\section*{Two-resistance law and the criterion for surface equilibrium}

\subsection*{1. Premises and conventions}

Silicon is deposited from silane in hydrogen by
\begin{equation}
\mathrm{SiH_4(g)} \rightleftharpoons \mathrm{Si(s)} + 2\,\mathrm{H_2(g)} .
\label{eq:reaction}
\end{equation}
The flux $J$ is the amount of silane consumed per area and time. By \eqref{eq:reaction} it equals the amount of silicon deposited. $J>0$ means deposition, $J<0$ etching by hydrogen.

The derivation rests on these premises.
\begin{enumerate}
\item The gas is an ideal binary mixture of $\mathrm{SiH_4}$ and $\mathrm{H_2}$ at uniform temperature $T$ and total pressure $P$. Its total concentration is $P/RT$.
\item Between the surface, $y=0$, and the well-mixed bulk, $y=\delta$, lies a plane film of gas. Transport in it is steady, one-dimensional continuum diffusion with constant binary coefficient $D$. No reaction occurs in the gas.
\item The surface plane is treated as fixed, and no species accumulates on it.
\item The solid is pure silicon with activity 1.
\item The forward surface rate is first order in silane, the reverse rate second order in hydrogen. Both rate constants depend on $T$ alone.
\item Silane is dilute: its mole fraction $x$ is small compared with 1 throughout the film. Section 6 bounds the effect of this premise for deposition.
\end{enumerate}
Subscripts b and s denote bulk and surface. The silane pressure is $p=xP$, the hydrogen pressure $p_{\mathrm H}=P-p$.

\subsection*{2. Surface kinetics}

Let $p_{\mathrm{eq}}$ be the silane pressure in equilibrium with the solid at hydrogen pressure $p_{\mathrm H}$. With standard pressure $p^\circ$ and equilibrium constant $K$ of \eqref{eq:reaction},
\begin{equation}
K=\frac{(p_{\mathrm H}/p^\circ)^2}{p_{\mathrm{eq}}/p^\circ}
\quad\Longrightarrow\quad
p_{\mathrm{eq}}=\frac{p_{\mathrm H}^2}{K p^\circ}.
\label{eq:peq}
\end{equation}
Premise 5 gives the net rate
\begin{equation}
J = k\,\frac{p_s}{RT}-k'\left(\frac{p_{\mathrm H,s}}{RT}\right)^2 .
\label{eq:massaction}
\end{equation}
The net rate vanishes at equilibrium, $p_s=p_{\mathrm{eq}}$. Inserting \eqref{eq:peq} fixes the reverse constant:
\begin{equation}
k'=\frac{k\,RT}{K p^\circ}.
\label{eq:kprime}
\end{equation}
The constants do not depend on composition, so \eqref{eq:kprime} also holds away from equilibrium. The reverse term is therefore $k\,p_{\mathrm{eq}}/RT$, and
\begin{equation}
J=\frac{k}{RT}\,(p_s-p_{\mathrm{eq}}),
\label{eq:surface}
\end{equation}
with $p_{\mathrm{eq}}$ taken at the surface hydrogen pressure. For dilute silane this pressure is replaced by its bulk value $P-p_b$. Then $p_{\mathrm{eq}}$ is a constant and \eqref{eq:surface} is linear in $p_s$.

The coefficient $k$ is a velocity. Let incident silane have a Maxwellian velocity distribution at concentration $p_s/RT$, and let each collision lead to the forward reaction with probability $s$. For molecular mass $m$ and $a^2=k_{\mathrm B}T/m$, the impingement flux per concentration is
\begin{equation}
\int_0^\infty \frac{v\,e^{-v^2/2a^2}}{\sqrt{2\pi}\,a}\,dv
=\frac{a}{\sqrt{2\pi}}=\frac{\bar v}{4},
\qquad
\bar v=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}} .
\label{eq:impinge}
\end{equation}
Hence
\begin{equation}
k=\frac{s\bar v}{4},\qquad 0\le s\le 1 .
\label{eq:ks}
\end{equation}

\subsection*{3. Transport through the film}

Count molar fluxes $N$ as positive away from the surface. Steady state and stoichiometry give $N_{\mathrm{SiH_4}}=-J$ and $N_{\mathrm{H_2}}=2J$, so the total flux is $J$. Fick's law relative to the molar-average velocity reads
\begin{equation}
-J=xJ-\frac{PD}{RT}\frac{dx}{dy}
\quad\Longrightarrow\quad
\frac{PD}{RT}\frac{dx}{dy}=J(1+x).
\label{eq:fick}
\end{equation}
$J$ is independent of $y$, because the gas does not react. Separation and integration from $0$ to $\delta$ yield
\begin{equation}
J=\frac{hP}{RT}\ln\frac{1+x_b}{1+x_s},
\qquad h=\frac{D}{\delta}.
\label{eq:film}
\end{equation}
The mean value theorem, applied to $\ln(1+x)$, supplies a number $\xi$ between $x_s$ and $x_b$ with
\begin{equation}
J=\frac{h}{1+\xi}\,\frac{p_b-p_s}{RT}.
\label{eq:meanvalue}
\end{equation}
For dilute silane $1+\xi$ is replaced by 1:
\begin{equation}
J=\frac{h}{RT}\,(p_b-p_s).
\label{eq:linfilm}
\end{equation}
The boundary-layer coefficient $h$ is a velocity, like $k$. Their ratio is a pure number.

\subsection*{4. The two resistances in series}

No silane accumulates at the surface, so the flux in \eqref{eq:linfilm} equals that in \eqref{eq:surface}. Each law gives one pressure drop:
\begin{equation}
p_b-p_s=\frac{RT}{h}J,
\qquad
p_s-p_{\mathrm{eq}}=\frac{RT}{k}J .
\label{eq:drops}
\end{equation}
Addition eliminates the unknown $p_s$:
\begin{equation}
\boxed{\,J=\frac{p_b-p_{\mathrm{eq}}}{RT\left(\dfrac1h+\dfrac1k\right)}\,}
\label{eq:law}
\end{equation}
This is the two-resistance law. The driving pressure is $p_b-p_{\mathrm{eq}}$; the resistances $RT/h$ and $RT/k$ add because the same flux passes both. The sign of $J$ is that of the driving pressure.

For $p_b\ne p_{\mathrm{eq}}$, dividing the second drop in \eqref{eq:drops} by the driving pressure gives the fraction left at the surface:
\begin{equation}
\boxed{\,\varphi\equiv\frac{p_s-p_{\mathrm{eq}}}{p_b-p_{\mathrm{eq}}}
=\frac{1/k}{1/h+1/k}=\frac{1}{1+k/h}\,}
\label{eq:phi}
\end{equation}
The film takes up the remaining fraction $1-\varphi$.

Two limits follow from \eqref{eq:law}:
\begin{equation}
J\to\frac{h(p_b-p_{\mathrm{eq}})}{RT}\ \ (k/h\to\infty),
\qquad
J\to\frac{k(p_b-p_{\mathrm{eq}})}{RT}\ \ (k/h\to0).
\label{eq:limits}
\end{equation}
In the first limit $h$ is held fixed, in the second $k$. The first is transport control, the second surface control.

The fraction $\varphi$ also measures which coefficient governs the flux. At fixed $T$, $p_b$ and $p_{\mathrm{eq}}$, $J$ is proportional to $hk/(h+k)$, so
\begin{equation}
\frac{\partial\ln J}{\partial\ln k}=\frac{h}{h+k}=\varphi,
\qquad
\frac{\partial\ln J}{\partial\ln h}=\frac{k}{h+k}=1-\varphi ,
\label{eq:sensitivity}
\end{equation}
where $|J|$ replaces $J$ for etching. The two sensitivities sum to 1.

\subsection*{5. When is the surface at equilibrium?}

Two questions have to be kept apart: whether the flux may be calculated as if $p_s=p_{\mathrm{eq}}$, and whether the surface reaction itself is close to equilibrium.

\paragraph{Flux criterion.} Setting $p_s=p_{\mathrm{eq}}$ in \eqref{eq:linfilm} gives the transport-limited flux $J_h=h(p_b-p_{\mathrm{eq}})/RT$. From \eqref{eq:law},
\begin{equation}
\frac{J}{J_h}=\frac{k/h}{1+k/h}=1-\varphi .
\label{eq:fluxratio}
\end{equation}
The shortfall relative to $J_h$ is at most a tolerance $\varepsilon$, with $0<\varepsilon<1$, exactly when
\begin{equation}
\frac{k}{h}\ \ge\ \frac1\varepsilon-1 .
\label{eq:fluxcrit}
\end{equation}
For small $\varepsilon$ this is the condition $k/h\gg1$. It justifies the equilibrium boundary condition for calculating the flux.

\paragraph{Affinity criterion.} The distance of the surface reaction from equilibrium is its affinity
\begin{equation}
A_s=\mu_{\mathrm{SiH_4}}-\mu_{\mathrm{Si}}-2\mu_{\mathrm{H_2}}
=RT\ln\frac{p_s}{p_{\mathrm{eq}}},
\label{eq:affinity}
\end{equation}
evaluated at the surface. The second form holds because the gases are ideal and $A_s=0$ at $p_s=p_{\mathrm{eq}}$ for the same hydrogen pressure. Define the bulk supersaturation
\begin{equation}
\sigma_b=\frac{p_b}{p_{\mathrm{eq}}}-1 .
\label{eq:sigma}
\end{equation}
Equation \eqref{eq:phi} gives $p_s/p_{\mathrm{eq}}=1+\varphi\sigma_b$, hence
\begin{equation}
\frac{A_s}{RT}=\ln\!\left(1+\frac{\sigma_b}{1+k/h}\right).
\label{eq:As}
\end{equation}
A small $\varphi$ does not by itself make $A_s/RT$ small: the product $\varphi\sigma_b$ decides.

Require $|A_s|\le\eta RT$ with $\eta>0$. For deposition, $\sigma_b>0$, exponentiation of \eqref{eq:As} gives $\varphi\sigma_b\le e^\eta-1$, that is
\begin{equation}
\boxed{\,\frac{k}{h}\ \ge\ \frac{\sigma_b}{e^\eta-1}-1\,}
\label{eq:affcrit}
\end{equation}
For etching, $-1<\sigma_b<0$, the requirement is $1+\varphi\sigma_b\ge e^{-\eta}$, that is
\begin{equation}
\frac{k}{h}\ \ge\ \frac{|\sigma_b|}{1-e^{-\eta}}-1 .
\label{eq:etchcrit}
\end{equation}
If a right-hand side is negative, the condition holds for every $k/h\ge0$: the bulk gas itself then lies within the tolerance.

\paragraph{Relation of the two.} For deposition with $\sigma_b\le1$, the inequality $\ln(1+z)\le z$ gives $A_s/RT\le\varphi\sigma_b\le\varphi$. Then $k/h\gg1$ suffices for both criteria. For $\sigma_b>1$ it does not suffice in general. Since $\varphi<h/k$, the condition
\begin{equation}
\frac{k}{h}\gg\max(1,\sigma_b)
\label{eq:both}
\end{equation}
makes both $\varphi$ and $\varphi\sigma_b$ small, and so secures both criteria for deposition.

\paragraph{Partition of the affinity.} The total affinity, taken at the bulk silane pressure and the common hydrogen pressure, splits into
\begin{equation}
RT\ln\frac{p_b}{p_{\mathrm{eq}}}
=RT\ln\frac{p_b}{p_s}+RT\ln\frac{p_s}{p_{\mathrm{eq}}} .
\label{eq:split}
\end{equation}
The first term belongs to silane transport, the second to the surface reaction.

\subsection*{6. Bound on the dilution error}

For deposition, \eqref{eq:film} and \eqref{eq:massaction} can be compared with the linear law without the dilution premise. Let $J^*$ be the flux that satisfies both, and let $p_{\mathrm{eq}}$ keep its meaning at the bulk hydrogen pressure. With $p_{\mathrm H,s}=P(1-x_s)$ the surface rate is
\begin{equation}
J^*=\frac{kP}{RT}\left[x_s-\frac{P}{Kp^\circ}(1-x_s)^2\right].
\label{eq:fullsurface}
\end{equation}
On $0\le x_s\le x_b<1$ this rate increases with $x_s$, while the film flux \eqref{eq:film} decreases. At $x_s=0$ the film flux is positive and the surface rate negative. At $x_s=x_b$ the film flux is zero and the surface rate positive, because $\sigma_b>0$. The two curves therefore cross once, at $0<x_s<x_b$.

At the crossing, write $p_{\mathrm{eq},s}$ for the equilibrium pressure at the surface hydrogen pressure. Adding the pressure drops from \eqref{eq:meanvalue} and \eqref{eq:surface} gives
\begin{equation}
J^*=\frac{p_b-p_{\mathrm{eq},s}}{RT\left(\dfrac{1+\xi}{h}+\dfrac1k\right)},
\qquad
p_{\mathrm{eq},s}=p_{\mathrm{eq}}\left(\frac{1-x_s}{1-x_b}\right)^2 .
\label{eq:fulllaw}
\end{equation}
Here $0<\xi<x_b$ and $p_{\mathrm{eq}}<p_{\mathrm{eq},s}<p_{\mathrm{eq}}/(1-x_b)^2$. Both changes lower the flux, so $J^*<J$. The denominator is smaller than $(1+x_b)RT(1/h+1/k)$. The numerator exceeds
\begin{equation}
(p_b-p_{\mathrm{eq}})\left[1-\frac{1}{\sigma_b}\,\frac{x_b(2-x_b)}{(1-x_b)^2}\right].
\label{eq:numerator}
\end{equation}
When this bracket is positive,
\begin{equation}
\frac{1}{1+x_b}\left[1-\frac{x_b(2-x_b)}{\sigma_b(1-x_b)^2}\right]
<\frac{J^*}{J}<1 .
\label{eq:bound}
\end{equation}
At fixed $\sigma_b>0$ the lower bound tends to 1 as $x_b\to0$. The linear law is thus the dilute limit of the full problem.

\subsection*{7. Illustration: silicon from silane}

\paragraph{Data.} The temperature is 900 K, the total pressure 50 Pa and the bulk silane mole fraction 0.02, the rest being hydrogen. The standard pressure is 100000 Pa and the silane mass 32.117 amu. The model uses four assumed parameters: equilibrium constant $K$ = 10⁶, diffusion coefficient $D$ = 0.8 m$^2$/s, film thickness $\delta$ = 2 cm and reaction probability $s$ = 10⁻⁴. The results below are those of this model.

\paragraph{Pressures.} The bulk silane pressure is $p_b$ = 1 Pa. Equation \eqref{eq:peq} gives $p_{\mathrm{eq}}$ = 2.40 × 10⁻⁸ Pa, so the supersaturation is $\sigma_b$ = 4.16 × 10⁷.

\paragraph{Coefficients.} The film has $h=D/\delta$ = 40 m/s. The mean speed is $\bar v$ = 770 m/s, and \eqref{eq:ks} gives $k$ = 0.0193 m/s. Their ratio is $k/h$ = 4.81 × 10⁻⁴, less than 1/1000.

\paragraph{Flux.} The two-resistance law \eqref{eq:law} yields $J$ = 2.57 × 10⁻⁶ mol/(m$^2$ s). The fraction of the driving pressure left at the surface is $\varphi$ = 0.99952. By \eqref{eq:sensitivity} this is also the sensitivity of the flux to $k$: deposition is under surface control. The bound \eqref{eq:bound} places the full flux $J^*$ between 0.980 $J$ and $J$.

\paragraph{Distance from equilibrium.} The surface reaction retains an affinity of 131 kJ/mol. Silane transport accounts for 3.60 J/mol.

\paragraph{Could a more reactive surface reach equilibrium?} Choose the tolerances $\varepsilon$ = 0.1 and $\eta$ = 0.1. The flux criterion \eqref{eq:fluxcrit} needs $k/h\ge$ 9, and hence $s\ge$ 1.87. The affinity criterion \eqref{eq:affcrit} needs $k/h\ge$ 3.96 × 10⁸, and hence $s\ge$ 8.23 × 10⁷. Both required probabilities exceed 1. At this $h$ no admissible reaction probability meets either criterion. Even $s=1$, which lowers $\varphi$ to 0.172, leaves the surface silane pressure at 7.16 × 10⁶ times its equilibrium value.

The separation of the flux criterion \eqref{eq:fluxcrit} from the affinity criterion \eqref{eq:affcrit} is shown by plotting the surface's share of the driving pressure, $\varphi$, and its share of the total affinity, $A_s/[RT\ln(p_b/p_{\mathrm{eq}})]$, against $k/h$ at fixed $\sigma_b$ = 4.16 × 10⁷. The first share drops towards zero once $k/h$ is well above 1, the second only when $k/h$ becomes comparable with $\sigma_b$. At the vertical line, which marks $s=1$ for $h$ = 40 m/s, the surface reaction still holds a fraction 0.90 of the affinity.

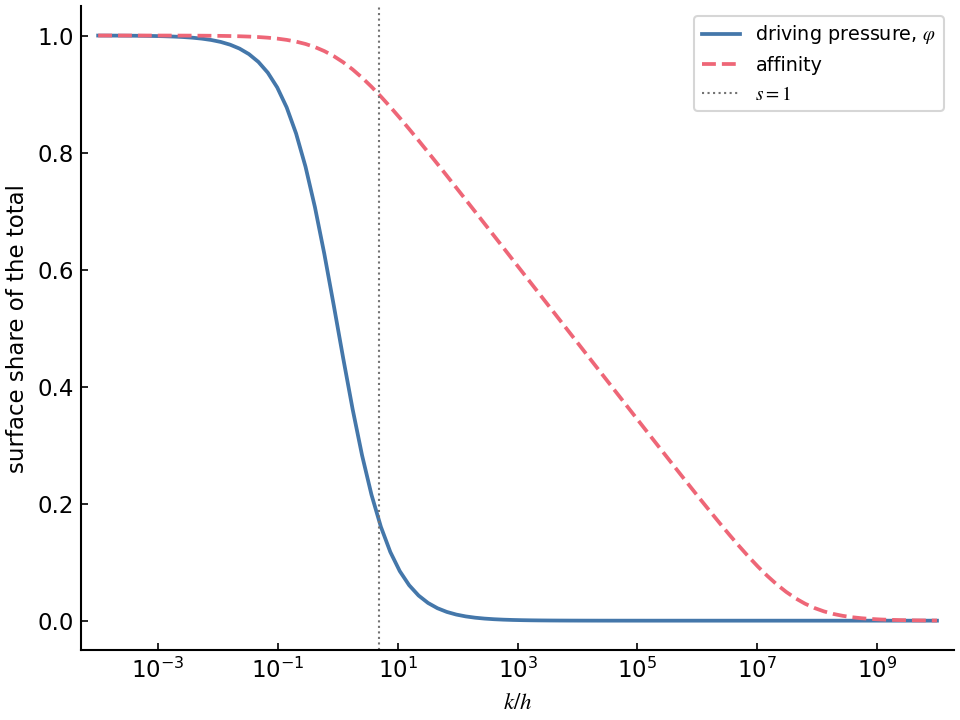

